SURFACE COMPLIANCE SPECTRUM OF A POLISHING PAD BONDED TO A RIGID PLATEN

A polishing pad of thickness h is bonded to a rigid platen, and its upper surface carries a normal pressure that varies sinusoidally with wavenumber q. This page derives the ratio of surface indentation to pressure as a function of q. The result is

  u/p = [(1−ν)/(Gq)] · [c sinh(2qh) − 2qh] / [c cosh(2qh) + 2q²h² + (c²+1)/2],  c = 3 − 4ν,

where G is the shear modulus and ν is Poisson's ratio.

1. PREMISES AND CONVENTIONS

- The pad is a homogeneous, isotropic, linearly elastic layer with G > 0 and −1 < ν < 1/2. Strains are small, and inertia and body forces are absent.
- The layer occupies 0 ≤ z ≤ h and is unbounded in x and y. The platen is at z = 0 and the loaded surface at z = h.
- Loading is independent of y, and the displacement along y is zero (plane strain).
- The bond to the rigid platen fixes both displacement components: u_x = u_z = 0 at z = 0.
- The load is frictionless: σ_xz = 0 at z = h.
- The normal load is σ_zz = −p cos(qx) at z = h, with q > 0. Tensile stress is positive, so p is a pressure amplitude.
- The indentation amplitude u is positive into the pad: u_z = −u cos(qx) at z = h.

The equations are linear, so a uniform mean pressure can be added separately. If the mean is at least as large as p, the total pressure is nowhere negative.

2. EQUATIONS FOR THE DEPTH PROFILES

Hooke's law reads σ_ij = λθδ_ij + 2Gε_ij, with dilatation θ = ∂u_x/∂x + ∂u_z/∂z and λ = 2Gν/(1−2ν). Inserting it into the equilibrium condition gives (λ+G)∇θ + G∇²u = 0, where u here stands for the displacement vector. Since λ + G = G/(1−2ν), this becomes

  (1−2ν)∇²u + ∇θ = 0.   (1)

The load is even in x, which suggests the form

  u_x = U(ζ) sin(qx),  u_z = W(ζ) cos(qx),  ζ = qz.

A prime denotes d/dζ. The dilatation is then θ = qD cos(qx), with D = U + W′. The two components of (1), divided by q² and by the common sine or cosine, are

  (1−2ν)(U″ − U) − D = 0,   (2)
  (1−2ν)(W″ − W) + D′ = 0.   (3)

Add (2) to the derivative of (3). The terms in the first brackets combine to D″ − D, so that

  (1−2ν)(D″ − D) + (D″ − D) = 2(1−ν)(D″ − D) = 0.

Because ν < 1/2, the prefactor is nonzero and D″ = D. With two constants A and B, write

  D = 2(1−2ν)(A cosh ζ + B sinh ζ).   (4)

3. SOLUTION THAT SATISFIES THE BOND

With (4), equations (2) and (3) become

  U″ − U = 2(A cosh ζ + B sinh ζ),
  W″ − W = −2(A sinh ζ + B cosh ζ).

Since (ζ sinh ζ)″ = 2 cosh ζ + ζ sinh ζ and (ζ cosh ζ)″ = 2 sinh ζ + ζ cosh ζ, particular solutions are ζ(A sinh ζ + B cosh ζ) for U and −ζ(A cosh ζ + B sinh ζ) for W. Both vanish at ζ = 0. The homogeneous solutions are sinh ζ and cosh ζ, and the bond removes cosh ζ from each profile. Hence

  U = ζ(A sinh ζ + B cosh ζ) + a sinh ζ,
  W = −ζ(A cosh ζ + B sinh ζ) + b sinh ζ.

The constants a and b follow from the definition D = U + W′. The terms proportional to ζ cancel in this sum, leaving

  U + W′ = (b − A) cosh ζ + (a − B) sinh ζ.

Comparison with (4) gives b = A + 2(1−2ν)A = cA and a = B + 2(1−2ν)B = cB, where c = 3 − 4ν. Therefore

  U = A ζ sinh ζ + B(ζ cosh ζ + c sinh ζ),   (5)
  W = A(c sinh ζ − ζ cosh ζ) − B ζ sinh ζ.   (6)

These profiles satisfy (2), (3) and the bond for any A and B. The two conditions at the upper surface fix the constants.

4. STRESSES

Two abbreviations shorten the algebra:

  m = 2(1−ν),  n = 1 − 2ν,  so that m − n = 1 and m + n = c.

Normal stress. Hooke's law gives σ_zz = q(λD + 2GW′) cos(qx). From (4), λD/(2G) = 2ν(A cosh ζ + B sinh ζ). From (6), using c − 1 = 2n,

  W′ = A(2n cosh ζ − ζ sinh ζ) − B(sinh ζ + ζ cosh ζ).

Adding the two and using 2n + 2ν = m and 1 − 2ν = n gives σ_zz = 2Gq Σ(ζ) cos(qx), with

  Σ = A(m cosh ζ − ζ sinh ζ) − B(n sinh ζ + ζ cosh ζ).   (7)

Shear stress. The shear stress is σ_xz = G(∂u_x/∂z + ∂u_z/∂x) = Gq(U′ − W) sin(qx). From (5), using 1 + c = 2m,

  U′ = A(sinh ζ + ζ cosh ζ) + B(2m cosh ζ + ζ sinh ζ).

Subtracting (6) gives σ_xz = 2Gq T(ζ) sin(qx), with

  T = A(ζ cosh ζ − n sinh ζ) + B(m cosh ζ + ζ sinh ζ).   (8)

5. CONDITIONS AT THE LOADED SURFACE

Let H = qh, C = cosh H and S = sinh H. The frictionless condition T(H) = 0 is met by

  A = K(mC + HS),  B = −K(HC − nS),   (9)

with one remaining constant K. Since mC + HS > 0, T(H) = 0 determines B once A is given, so (9) covers every solution.

Insert (9) into (7) at ζ = H:

  Σ(H) = K[(mC + HS)(mC − HS) + (HC − nS)(HC + nS)]
     = K[m²C² − n²S² + H²(C² − S²)]
     = K[m²C² − n²S² + H²].   (10)

The last step uses C² − S² = 1. Because m > n > 0 and C > S, the bracket is positive, so any load amplitude p fixes K.

Insert (9) into (6) at ζ = H:

  W(H) = K[(mC + HS)(cS − HC) + (HC − nS)HS]
     = K[mcSC − mHC² + (c − n)HS²].

The terms ±H²SC have cancelled. With c − n = m, the last two terms combine to −mH(C² − S²) = −mH, so

  W(H) = Km(cSC − H).   (11)

The sign conventions give u = −W(H) and p = −2Gq Σ(H). The minus signs cancel in the ratio:

  u/p = W(H)/[2Gq Σ(H)] = [m/(2Gq)] · (cSC − H)/(m²C² − n²S² + H²).   (12)

Now multiply the numerator and denominator of the last fraction by 2. The numerator becomes c sinh 2H − 2H, because 2SC = sinh 2H. For the denominator, 2C² = cosh 2H + 1 and 2S² = cosh 2H − 1 give

  2(m²C² − n²S² + H²) = (m² − n²) cosh 2H + m² + n² + 2H².

Here m² − n² = (m−n)(m+n) = c, and m² + n² = [(m+n)² + (m−n)²]/2 = (c²+1)/2. With m/2 = 1 − ν, the compliance is

  u/p = [(1−ν)/(Gq)] F(H),
  F(H) = [c sinh 2H − 2H] / [c cosh 2H + 2H² + (c²+1)/2],  H = qh.   (13)

This is the stated result. By the uniqueness theorem of linear elastostatics, whose condition of positive strain energy is met for G > 0 and −1 < ν < 1/2, it is the response among all plane-strain fields with period 2π/q in x.

6. LIMITS AND CONSEQUENCES

Long wavelength, H → 0 at fixed ν < 1/2. The numerator of F tends to 2(c−1)H = 4(1−2ν)H. The denominator tends to c + (c²+1)/2 = (c+1)²/2 = 8(1−ν)². Substitution in (13) gives

  u/p → h(1−2ν)/[2G(1−ν)] = h/M,  M = λ + 2G = 2G(1−ν)/(1−2ν).   (14)

M is the modulus for uniaxial strain: with zero lateral strain, Hooke's law reduces to σ_zz = (λ+2G)ε_zz.

Short wavelength, H → ∞. Subtract F from 1 and use cosh 2H − sinh 2H = exp(−2H):

  1 − F = [c exp(−2H) + 2H + 2H² + (c²+1)/2] / [c cosh 2H + 2H² + (c²+1)/2].   (15)

The numerator grows as H² and the denominator as exp(2H), so F → 1 and

  u/p → (1−ν)/(Gq).   (16)

The thickness has dropped out, so (16) is the compliance of a half-space. Both parts of the fraction in (15) are positive, which gives F < 1 for every finite H: the bonded layer is stiffer than a half-space of the same material at every wavenumber.

Incompressible limit. Let ν → 1/2 at fixed q, so that c → 1. For small H the numerator of F is then (2H)³/6 = 4H³/3 to leading order, and the denominator is 2. Equation (13) gives u/p → q²h³/(3G). This vanishes as q → 0, in agreement with h/M → 0 for ν → 1/2.

7. NUMERICAL ILLUSTRATION: PATTERN OF WAVELENGTH 0.5 mm

Consider a model pad with assumed thickness h = 1.25 mm, assumed Young's modulus E = 300 MPa and assumed Poisson's ratio ν = 0.3. The pattern produces a pressure ripple of assumed amplitude p = 10 kPa on top of a uniform pressure at least as large. The numbers below belong to this model.

Step 1. The shear modulus is G = E/[2(1+ν)] = 115 MPa, and c = 1.8.

Step 2. The wavenumber is q = 2π/wavelength = 12.6 mm⁻¹, so H = qh = 15.7.

Step 3. The half-space compliance (16) is (1−ν)/(Gq) = 0.483 nm/kPa. Equation (15) gives 1 − F = 1.3 × 10⁻¹¹, the fraction by which the bonded pad's compliance lies below this value.

Step 4. The full formula (13) gives u/p = 0.483 nm/kPa. The indentation amplitude is therefore u = 4.83 nm, and the peak-to-valley height of the deformed pad surface is 2u = 9.66 nm.

Step 5. For comparison, M = 404 MPa, and the long-wavelength compliance (14) is h/M = 3.10 nm/kPa. This is 6.41 times the compliance at the pattern wavelength. The same pressure amplitude thus indents the model pad less when it alternates with the pattern than when it varies over lengths much greater than the pad thickness.

The compliance u/p of the model pad is plotted against the wavelength of the pressure, with h = 1.25 mm, E = 300 MPa and ν = 0.3 held fixed. The full result (13) follows the half-space line (16) at short wavelengths and levels off at h/M at long ones. The two limiting lines cross at a wavelength of 3.2 mm, well above that of the pattern.

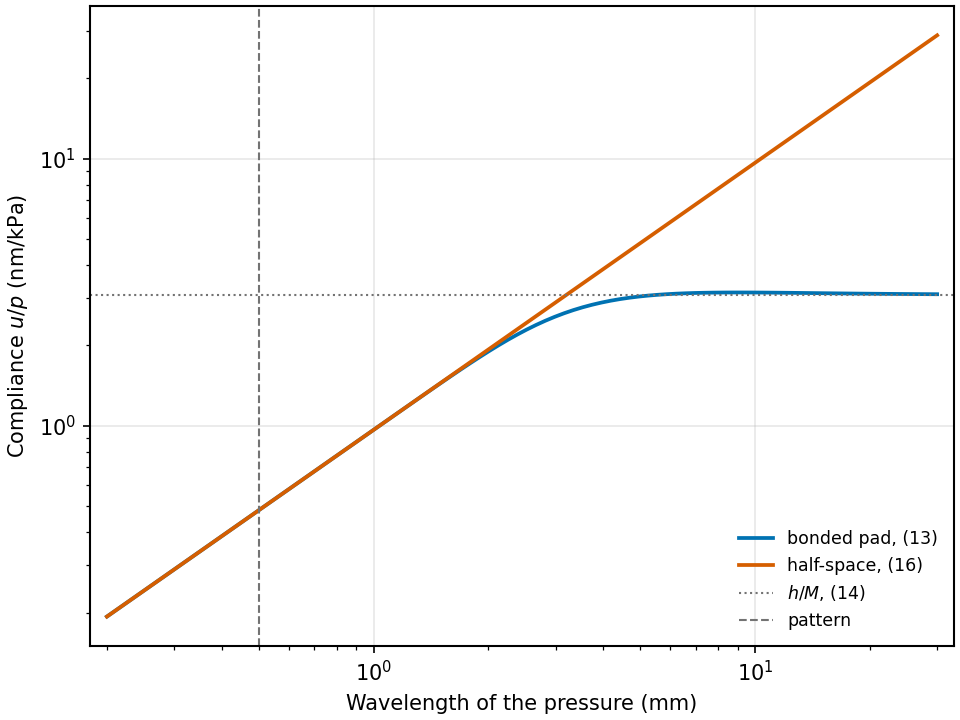

